# Flux-held solder microball: how the detachment acceleration responds

## Setting and conventions

A SnAg microball of diameter 100 µm touches a flat wafer pad. A thin bridge of liquid flux surrounds the contact. The model is as follows.

- The ball is a rigid, solid sphere of radius $R$ and assumed density 7400 kg/m³.
- The flux has assumed surface tension $\gamma$ = 0.03 N/m and an assumed contact angle $\theta$ = 30° on both ball and pad.
- The wetted neck has assumed radius $r$ = 5 µm.
- Flux mass, viscous forces and solid adhesion are left out. Flux volume and contact angles stay fixed during the pull.
- The load acts along the pad normal.

Let $\mathbf n$ be the unit normal from pad to ball, $\mathbf A$ the wafer acceleration and $\mathbf g$ the free-fall acceleration. The outward acceleration relative to free fall is

$$a=\mathbf n\cdot(\mathbf g-\mathbf A).$$

Positive $a$ loads the ball away from the pad. *Detachment* means that the ball leaves its support.

## Question

The threshold $a_c$ is the largest $a$ at which the ball stays seated. One item is changed at a time, and the rest stays as above. Predict the sign and size of the effect.

1. The ball diameter rises to 120 µm.
2. The flux surface tension falls to 0.024 N/m.
3. The contact angle rises to 60° on the pad alone.
4. The flux volume doubles.
5. Small rigid studs on the pad hold the lowest point of the ball 0.1 µm above it. The volume and wetting of the studs are left out.
6. The ball has a concentric empty void of radius $R/2$.
7. The wafer, first horizontal with the ball on top, is turned over. Here the quantity asked for is the wafer acceleration at detachment.

## The result to be used

**Geometry.** Allow a gap $D$ below the ball and separate angles $\theta_b$ (ball) and $\theta_p$ (pad). For $r\ll R$ the bridge height at its rim is

$$h=D+\frac{r^2}{2R},\qquad\text{so}\qquad r^2=2R(h-D).$$

Integrating the local height over the wetted disc gives the volume

$$V=\int_0^r 2\pi x\left(D+\frac{x^2}{2R}\right)dx=\pi R\,(h^2-D^2).$$

**Pressure.** The rim meniscus is a circular arc between nearly parallel walls. Its radius is $h/(\cos\theta_b+\cos\theta_p)$. For a positive cosine sum, the flux pressure lies below ambient by

$$\Delta p=\frac{\gamma(\cos\theta_b+\cos\theta_p)}{h}.$$

**Force.** The suction acts on the area $\pi r^2$:

$$F=\pi r^2\Delta p=2\pi R\gamma(\cos\theta_b+\cos\theta_p)\left(1-\frac{D}{h}\right),\qquad h=\sqrt{D^2+\frac{V}{\pi R}}.$$

This is the leading term for $h/r\to0$ and $r/R\to0$ at fixed angles. The pull of surface tension along the rim, $2\pi r\gamma\sin\theta_p$, is of relative order $h/r$. So is the pressure from the curvature around the neck. The tilt of the ball surface is of order $r/R$.

**Check at contact.** Keep the full sphere profile and the wall tilt $\beta$, with $r=R\sin\beta$ and $h=R(1-\cos\beta)$. The suction force then tends to

$$\lim_{\beta\to0}\pi R\gamma\,\frac{\sin^2\beta\,[\cos(\theta_b+\beta)+\cos\theta_p]}{1-\cos\beta}=2\pi R\gamma(\cos\theta_b+\cos\theta_p).$$

**Check by energy.** Wetting lowers the interfacial energy by $\gamma\cos\theta$ per unit area on each wall. To leading order $U=-\pi r^2\gamma(\cos\theta_b+\cos\theta_p)$. Its derivative $dU/dD$ at fixed $V$ reproduces $F$.

**Threshold.** Let $N$ be the push of the support on the ball. While the ball moves with the wafer, Newton's law along $\mathbf n$ gives

$$N=F-ma .$$

The support can push but not pull, so $N\ge0$ and $a_c=F/m$. With $D=0$, equal angles and $m=\tfrac43\pi R^3\rho$:

$$\boxed{F=4\pi R\gamma\cos\theta,\qquad a_c=\frac{3\gamma\cos\theta}{\rho R^2}}$$

At fixed $V$ the factor $1-D/h$ falls as $D$ grows. A sustained load above the threshold therefore keeps opening the gap throughout the thin-bridge range.

**Small changes.** Taking the logarithm and differentiating,

$$d\ln a_c=d\ln\gamma-\tan\theta\,d\theta-d\ln\rho-2\,d\ln R .$$

## Prediction by reasoning

**1. Larger ball: lower threshold.** Force grows as $R$, mass as $R^3$. The larger ball is held more strongly, yet it detaches at a lower acceleration. The small-change rule gives a drop of twice the relative increase in diameter, here 40%. The curve $R^{-2}$ lies above its tangent, so the actual drop is smaller than this.

**2. Lower surface tension: lower threshold.** Suction is proportional to $\gamma$, and the mass is unchanged. The threshold falls by the same fraction as $\gamma$.

**3. Poorer wetting of the pad: lower threshold.** The force contains the sum of two cosines, and one of them changes. Since the angles were equal at the start, the loss is half of what the same change on both surfaces would cause.

**4. More flux: no change at leading order.** At contact $h=\sqrt{V/(\pi R)}$ and $r^2=2Rh$. Doubling $V$ multiplies the wetted area by $\sqrt2$ and divides the suction by $\sqrt2$. The product stays the same.

**5. Studs: lower threshold.** A gap makes the bridge taller and, at fixed volume, narrower. Suction and area both fall. Let $s=\sqrt{V/(\pi R)}$ be the rim height without studs. The fractional loss is $D/\sqrt{D^2+s^2}$, which is less than $D/s$. Here $s$ = 0.250 µm, so the loss must be below 40%.

**6. Void: higher threshold.** The outer surface sets the force, which stays the same. The void removes $(1/2)^3=1/8$ of the mass. The threshold rises by the factor $8/7$.

**7. Turned wafer: same $a_c$, lower wafer acceleration.** Let $w=-\mathbf n\cdot\mathbf A$ be the wafer acceleration directed away from the ball. With the ball on top, weight presses it onto the pad. With the ball underneath, weight pulls it off. The critical $w$ therefore falls by $2g$, whatever the values of $\gamma$, $\theta$ and $R$, provided the flux can carry the weight of the hanging ball.

## Calculation

**Starting point.** The holding force is 1.63 × 10⁻⁵ N and the ball mass is 3.87 × 10⁻⁹ kg. Hence

$$a_c=\frac{3\gamma\cos\theta}{\rho R^2}$$

is 4210 m/s². With $g$ = 9.81 m/s² this is 429 times $g$. The small ratios of the model are $r/R$ = 0.100 and $h/r$ = 0.0500. These thresholds belong to the model with its assumed parameters.

**1. Diameter.** The force is multiplied by 1.20 and the mass by 1.73. The threshold ratio is

$$\frac{a_c'}{a_c}=\left(\frac{R}{R'}\right)^2,$$

which equals 0.694. The drop is 30.6%, below the tangent estimate as predicted.

**2. Surface tension.** The ratio $\gamma'/\gamma$ is 0.800. The drop is 20%.

**3. Pad angle.** With the ball angle kept at $\theta$ and the pad angle at $\theta_p'$,

$$\frac{a_c'}{a_c}=\frac{\cos\theta+\cos\theta_p'}{2\cos\theta},$$

which equals 0.789. The drop is 21.1%. Changing both surfaces would give a drop of 42.3%, twice as much.

**4. Flux volume.** The initial volume is 9.82 µm³. Doubling it widens the neck by the factor $2^{1/4}$, from 5 µm to 5.95 µm. The ratio of thresholds is 1.

**5. Studs.** At unchanged volume,

$$\frac{a_c'}{a_c}=1-\frac{D}{\sqrt{D^2+s^2}},$$

which equals 0.629. The drop is 37.1%, within the predicted bound.

The studs also alter the answer to change 4. Doubling $V$ replaces $s^2$ by $2s^2$. The ratio to the original threshold then rises from 0.629 to 0.728. Extra flux recovers part of the holding force once a gap exists.

$D$, the gap below the ball, is varied in the plot for the initial flux volume of 9.82 µm³ and for twice that volume, with the ball diameter held at 100 µm. Both curves start at 1 at contact and fall as the gap opens, but the curve for the doubled volume stays higher. The vertical line marks the stud height of 0.1 µm.

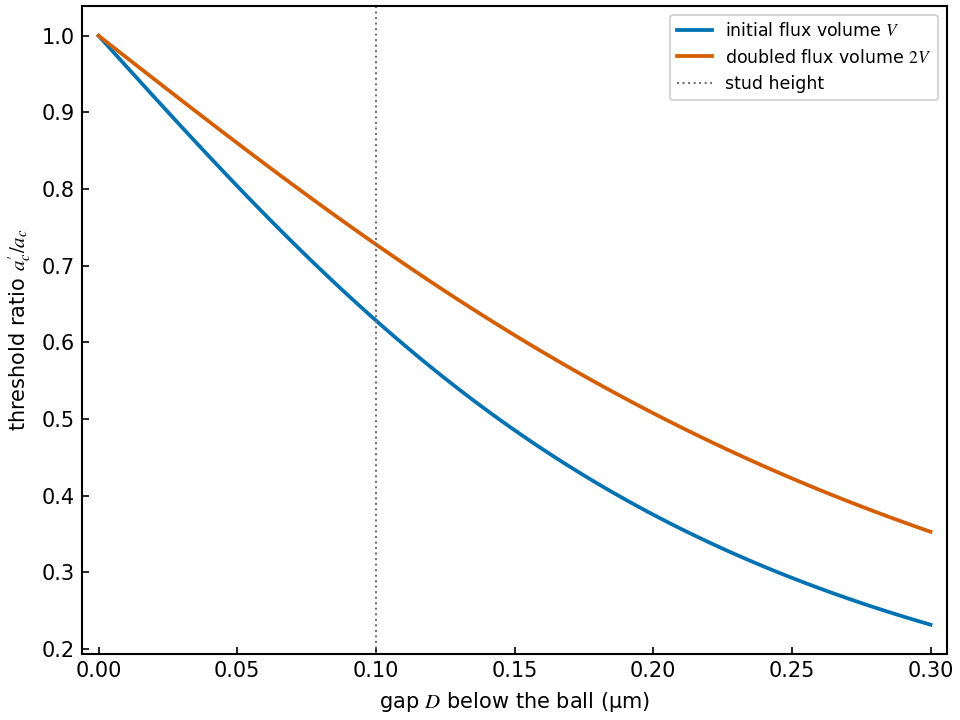

**6. Void.** The mass ratio is $7/8$, so the threshold ratio is $8/7$. The rise is 14.3%.

| Change | Sign | $a_c'/a_c$ | New $a_c$ (m/s²) |
|---|---|---:|---:|
| 1. Larger diameter | − | 0.694 | 2930 |
| 2. Lower surface tension | − | 0.800 | 3370 |
| 3. Larger pad angle | − | 0.789 | 3320 |
| 4. Doubled flux volume | 0 | 1 | 4210 |
| 5. Studs | − | 0.629 | 2650 |
| 6. Central void | + | 1.14 | 4810 |

**7. Turned wafer.** From $a=w+\mathbf n\cdot\mathbf g$,

$$w_{\text{top}}=a_c+g,\qquad w_{\text{under}}=a_c-g .$$

The values are 4223 m/s² and 4203 m/s². The difference is 19.6 m/s², a drop of 0.46%.

## Reading the answers

- Among the stated changes of $a_c$, the studs cause the largest drop and the larger diameter the next largest.
- Holding force and threshold acceleration can move in opposite directions: change 1 raises $F$ and lowers $a_c$.
- Flux volume drops out at contact because area and suction compensate. A gap removes that compensation.
- Turning the wafer changes the acceleration measured in the laboratory frame. The threshold relative to free fall stays at $F/m$.